## Ring exposures: limits and scaling of the backscatter calibration

### Model and conventions

A ring with inner radius $R$ and outer radius $S$ is exposed at uniform dose $D$ (charge per area). Its centre receives no primary beam, so the dose that clears the centre measures how far scattered electrons carry energy. Four premises define the model.

1. Deposited energies add linearly, and the stack is laterally uniform.
2. The energy deposited around a point of incidence follows two Gaussians, with forward range $\alpha$, backscatter range $\beta>\alpha$ and energy ratio $\eta$ (backscattered to forward):
$$f(r)=\frac{1}{\pi(1+\eta)}\left[\frac{e^{-r^2/\alpha^2}}{\alpha^2}+\frac{\eta\,e^{-r^2/\beta^2}}{\beta^2}\right],\qquad \int_0^\infty f\,2\pi r\,dr=1 .$$
3. Deposited energy is expressed in dose units, so that the interior of an unlimited pad receives $E=D$.
4. The resist clears where $E$ reaches the threshold $E_c$. By premise 3, $E_c$ is also the clearing dose of a large pad.

Integrating $f$ over the ring gives the energy at the centre. Setting it equal to $E_c$ yields the clearing dose
$$\frac{D_c}{E_c}=\frac{1+\eta}{e^{-R^2/\alpha^2}-e^{-S^2/\alpha^2}+\eta\left(e^{-R^2/\beta^2}-e^{-S^2/\beta^2}\right)} .\tag{1}$$

### Dimensional analysis

The seven quantities $D_c,E_c,R,S,\alpha,\beta,\eta$ involve two independent dimensions, dose and length. Five dimensionless groups remain: $D_c/E_c$, $\eta$ and
$$u=\frac{R^2}{\beta^2},\qquad w=\frac{S^2-R^2}{\beta^2},\qquad \rho=\frac{\alpha^2}{\beta^2}<1 .$$
Here $w$ is the ring area divided by $\pi\beta^2$. Enlarging all four lengths by one factor leaves $D_c/E_c$ unchanged. A common calibration error in all doses, including $E_c$, cancels as well.

With the abbreviations
$$b=\ln\frac{1+\eta}{\eta},\qquad q=\frac1\eta\,e^{-u(1/\rho-1)},$$
equation (1) becomes
$$\ln\frac{D_c}{E_c}=b+u-\ln\left[1-e^{-w}+q\left(1-e^{-w/\rho}\right)\right].\tag{2}$$
The quantity $q$ is the ratio of forward to backscattered energy at the centre when $S\to\infty$. For $q\to0$ and $w\to\infty$ the last logarithm vanishes:
$$\boxed{\;\ln\frac{D_c}{E_c}=\ln\frac{1+\eta}{\eta}+\frac{R^2}{\beta^2}\;}\tag{3}$$
A plot of $\ln(D_c/E_c)$ against $R^2$ then has slope $m=1/\beta^2$ and intercept $b$, so that
$$\beta=m^{-1/2},\qquad \eta=\frac{1}{e^{b}-1}.$$
To first order in both small terms, the correction to the right side of (3) is $e^{-w}-q$. A finite outer radius raises the clearing dose, and residual forward scattering lowers it.

### Inner radius: from the forward to the backscatter regime

Let $S\to\infty$. Equation (1) then contains the average of $e^{-kR^2}$ over two values of $k$: $1/\alpha^2$ with weight $1/(1+\eta)$ and $1/\beta^2$ with weight $\eta/(1+\eta)$. The logarithm of this average expands in the mean and variance of $k$:
$$\ln\frac{D_c}{E_c}=\kappa_1R^2-\tfrac12\kappa_2R^4+O(R^6),\tag{4}$$
$$\kappa_1=\frac{1/\alpha^2+\eta/\beta^2}{1+\eta},\qquad
\kappa_2=\frac{\eta}{(1+\eta)^2}\left(\frac1{\alpha^2}-\frac1{\beta^2}\right)^2 .$$
Small holes therefore give a line through the origin with slope $\kappa_1>1/\beta^2$. Large holes give line (3), approached from below with leading correction $-q$.

Two radii mark the change of regime. The initial line $\kappa_1R^2$ meets line (3) at
$$R_*^2=\frac{(1+\eta)\,b}{1/\alpha^2-1/\beta^2}.\tag{5}$$
The forward and backscattered energies at the centre are equal, $q=1$, at
$$R_{\rm eq}^2=\frac{\ln(1/\eta)}{1/\alpha^2-1/\beta^2}\qquad(\eta<1).$$
For $\eta\ge1$ the backscattered part is the larger one at every $R>0$, while $R_*$ still exists.

### Forward range: small and large $\alpha/\beta$

At fixed $u>0$ the forward correction contains $e^{-u/\rho}$, which vanishes faster than any power of $\rho$ as $\rho\to0$. Line (3) thus has no power-law correction in $\alpha/\beta$.

As $\rho\to1$ the two Gaussians merge, and for $S\to\infty$ equation (1) tends to $D_c/E_c=e^{u}$, which carries no information about $\eta$. The approach to this limit shows in the height at which the two asymptotes meet. Inserting (5) into (3) gives
$$\ln\frac{D_*}{E_c}=b\,\frac{1+\eta\rho}{1-\rho},$$
which diverges as $\rho\to1$. If the highest usable dose is $D_{\max}$ and $\Lambda=\ln(D_{\max}/E_c)>b$, the meeting point lies below that dose for
$$\rho<\frac{\Lambda-b}{\Lambda+\eta b}.\tag{6}$$

### Outer radius: wide and narrow rings

Now let $q\to0$ at finite $w$. Equation (2) reduces to
$$\frac{D_c}{E_c}=\frac{1+\eta}{\eta}\,\frac{e^u}{1-e^{-w}} .\tag{7}$$

**Wide ring, $w\gg1$.** The logarithm of the dose exceeds line (3) by $e^{-w}$ to leading order. The condition is $S^2-R^2\gg\beta^2$. It is stricter than $S\gg\beta$, because a hole that nearly fills the ring makes $w$ small at any $S$.

**Narrow ring, $w\ll1$.** Expanding the last factor gives
$$\frac{D_c}{E_c}=\frac{1+\eta}{\eta}\,\frac{e^u}{w}\left(1+\frac w2+\frac{w^2}{12}+\dots\right).$$
The total charge $Q=\pi(S^2-R^2)D_c$ then tends to $\pi\beta^2E_c\,e^u(1+\eta)/\eta$, independent of the ring width. The leading forms $1$ and $1/w$ of the factor $1/(1-e^{-w})$ meet at $w=1$, a ring area of $\pi\beta^2$. The factor itself is 1.58 there.

The choice of ring series decides what this correction does to the fit.

* **Fixed $S$.** Differentiating (7) gives
$$\frac{d\ln D_c}{d(R^2)}=\frac{1}{\beta^2}\,\frac{1}{1-e^{-w}},$$
so the local slope is too steep. The same sign holds with the forward term retained. From (1), the slope in units of $1/\beta^2$ is
$$\frac{e^{-u/\rho}/\rho+\eta e^{-u}}{e^{-u/\rho}-e^{-S^2/\alpha^2}+\eta\left(e^{-u}-e^{-S^2/\beta^2}\right)}>1,$$
since $1/\rho>1$ and the subtracted terms are positive. Any two rings of equal $S$ that obey (1) therefore give a value of $\beta$ that is too small.
* **Fixed area.** If $S^2-R^2$ is the same for all rings, $w$ is constant. For $q\to0$ the slope is then $1/\beta^2$ at any $w$, and the intercept is shifted by $-\ln(1-e^{-w})$. Once $\beta$ is known, this shift can be subtracted before $\eta$ is calculated.

### Backscatter ratio: weak and strong backscattering

The intercept has the limits
$$b=\ln\frac1\eta+\eta+O(\eta^2)\quad(\eta\to0),\qquad b=\frac1\eta-\frac1{2\eta^2}+O(\eta^{-3})\quad(\eta\to\infty).$$
Differentiating $\eta=1/(e^b-1)$ gives
$$\frac{\delta\eta}{\eta}=-(1+\eta)\,\delta b .\tag{8}$$
For weak backscattering, an intercept error passes into the relative error of $\eta$ with factor 1. For strong backscattering the factor grows as $\eta$. The two forms meet at $\eta=1$, where $b=\ln2$ and the factor is 2.

Consider two rings with inner radii $R_1<R_2$ in the regime of (3). Let $\ln D_1$, $\ln D_2$ and $\ln E_c$ have independent errors of equal standard deviation $\sigma$. First-order propagation gives
$$\frac{\sigma_\beta}{\beta}=\frac{\sigma}{\sqrt2}\,\frac{\beta^2}{R_2^2-R_1^2},\qquad
\frac{\sigma_\eta}{\eta}=(1+\eta)\,\sigma\sqrt{1+\frac{R_1^4+R_2^4}{(R_2^2-R_1^2)^2}} .\tag{9}$$
The error of $\beta$ falls as the inverse of the difference in squared radii.

### The usable window

Let $\tau$ be the permitted deviation of $\ln(D_c/E_c)$ from line (3). The bracket in (2) lies between $1-e^{-w}$ and $1+q$. The deviation therefore stays within $\pm\tau$ if $q\le\tau$ and $-\ln(1-e^{-w})\le\tau$. For $\eta\tau<1$ these conditions read
$$R^2\ge R_{\min}^2=\frac{\ln[1/(\eta\tau)]}{1/\alpha^2-1/\beta^2},\qquad
S^2\ge R^2+\beta^2\ln\frac{1}{1-e^{-\tau}} .\tag{10}$$
The dose limit closes the window from above. On line (3),
$$R_{\max}=\beta\sqrt{\Lambda-b}.$$
The lower edge scales with $\alpha$ for $\rho\ll1$, and the upper edge scales with $\beta$. An increase of $D_{\max}$ enlarges $R_{\max}$ only through the square root of a logarithm.

### Numbers for a model of PMMA on GaAs

Take a model PMMA film on GaAs at a beam voltage of 30 kV. At this voltage the model uses the assumed values $\alpha=$ 0.2 µm, $\beta=$ 3 µm and $\eta=$ 0.8. The pad clearing dose is assumed to be $E_c=$ 3 C/m². The rings have $S=$ 10 µm, and the highest dose is set at 60 C/m². All results below belong to this model.

The intercept is $b=$ 0.811. The asymptotes meet at $R_*=$ 0.242 µm, and the two energy contributions are equal at $R_{\rm eq}=$ 0.0947 µm. Condition (6) requires $\alpha/\beta<$ 0.774, and the model has $\alpha/\beta=$ 0.0667.

| $R$ (µm) | $R^2/\beta^2$ | $D_c/E_c$ from (1) | $D_c/E_c$ from (3) | $D_c$ from (1) (C/m²) |
|---|---|---|---|---|
| 0.1 | 0.00111 | 1.14 | 2.25 | 3.42 |
| 0.3 | 0.0100 | 2.01 | 2.27 | 6.02 |
| 1 | 0.111 | 2.51 | 2.51 | 7.54 |
| 2 | 0.444 | 3.51 | 3.51 | 10.5 |
| 4 | 1.78 | 13.3 | 13.3 | 39.9 |

The smallest hole has $R<R_*$. The first term of (4) gives $\ln(D_c/E_c)=$ 0.139, both terms give 0.132, and (1) gives 0.132.

**Window.** For $\tau=$ 0.01, the inner radius must lie between $R_{\min}=$ 0.440 µm and $R_{\max}=$ 4.43 µm. At the upper edge, (10) requires $S\ge$ 7.82 µm, which the chosen rings satisfy.

**Recovery of the parameters.** Doses from (1) for the rings with $R=$ 1 µm and $R=$ 4 µm, analysed with (3), return $\beta=$ 3.00 µm and $\eta=$ 0.800. With an assumed $\sigma=$ 0.03 in each logarithm, (9) gives relative standard deviations of 1.3 percent for $\beta$ and 7.9 percent for $\eta$.

**Outer radius too small.** With $S=$ 5 µm and holes of 2 µm and 4 µm, the same analysis returns $\beta=$ 2.66 µm and $\eta=$ 0.825. The larger hole leaves $w=$ 1, so its dose lies well above line (3). Reducing the outer radius of the ring with the smaller hole to 3.61 µm gives both rings the same area. The slope then returns $\beta=$ 3 µm, in agreement with the fixed-area result.

Between $R_{\min}$ and $R_{\max}$ the clearing dose for $S=$ 10 µm follows line (3), whereas for $S=$ 5 µm it lies above the line, most strongly for large holes. Below $R_{\min}$ forward scattering pulls both doses down, away from the line. The figure shows $D_c/E_c$ against $R$ on logarithmic axes, with $\alpha=$ 0.2 µm, $\beta=$ 3 µm and $\eta=$ 0.8 held fixed; the window edges are those for $S=$ 10 µm and $\tau=$ 0.01.

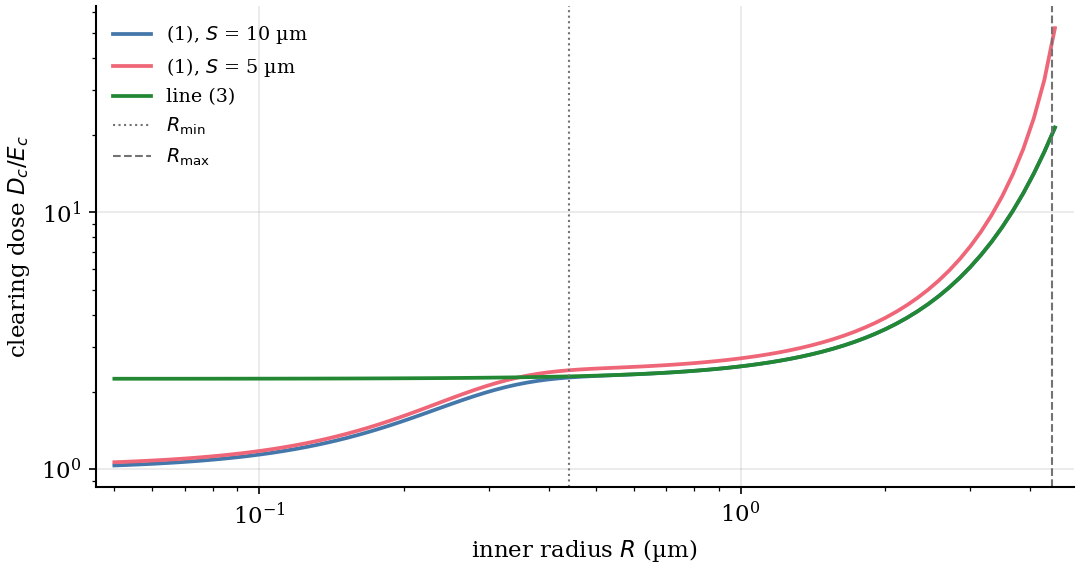

